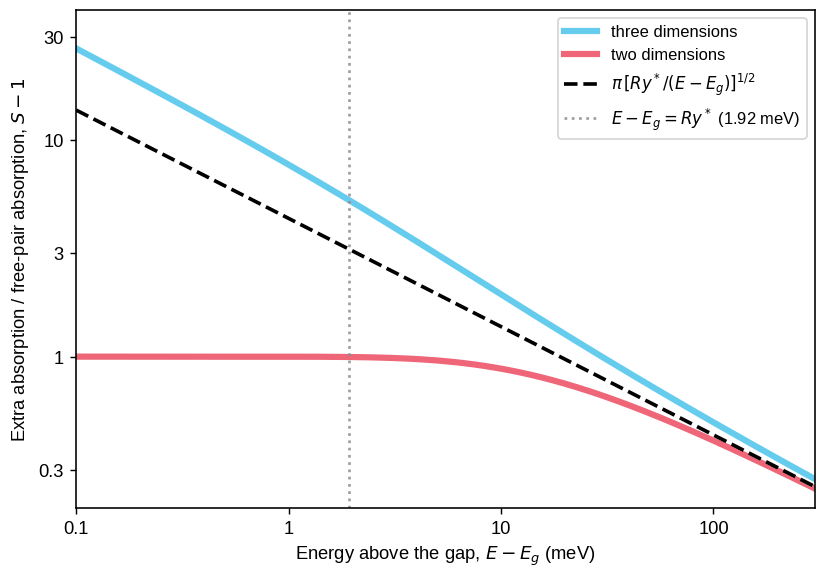

The curves come from an effective-mass model of a semiconductor with a 0.80 eV gap $E_g$. $S$ is the absorption with electron–hole attraction divided by that of free pairs, and $Ry^*$ is the binding energy of the three-dimensional exciton.

You need the absorption 300 meV above the gap, at the right edge, and can accept an error of 10% of the free-pair value. Which simplification is safe?

**A.** Ignore the attraction in both cases, since the energy exceeds $150\,Ry^*$.

**B.** Keep the attraction, but use one common factor $S$ for two and three dimensions.

**C.** Ignore the attraction in two dimensions only, where $S$ is bounded.

**D.** Keep the attraction, with a separate factor $S$ for each dimension; a common one would be too crude.

**Answer: B.** At the right edge, the blue and salmon curves differ by only a few hundredths, and the dashed line runs between them. It supplies the common factor: $S \approx 1 + \pi\sqrt{Ry^*/(E-E_g)}$.

**Why not A?** Compare the height of the curves there with your tolerance of 0.1. The attraction fades only as the inverse square root of energy. Bringing the dashed line down from 0.25 to 0.1 takes $2.5^2 \approx 6$ times the energy, about 1.9 eV above the gap. That is more than twice the gap itself, where simple effective-mass bands can't be trusted.

**Why not C?** The bound is the salmon plateau at the left, and it limits the effect near the gap. At the right edge the salmon curve has left that plateau, yet lies almost as high as the blue one.

**Why not D?** The common factor fails only at lower energy: below about 60 meV the dashed line lies more than 0.1 under the blue curve, and at 0.1 meV the blue curve is more than twenty times higher than the salmon one. At 300 meV, dimension hardly matters to $S$, while attraction still adds about a quarter to the absorption.

Timing: a run of the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
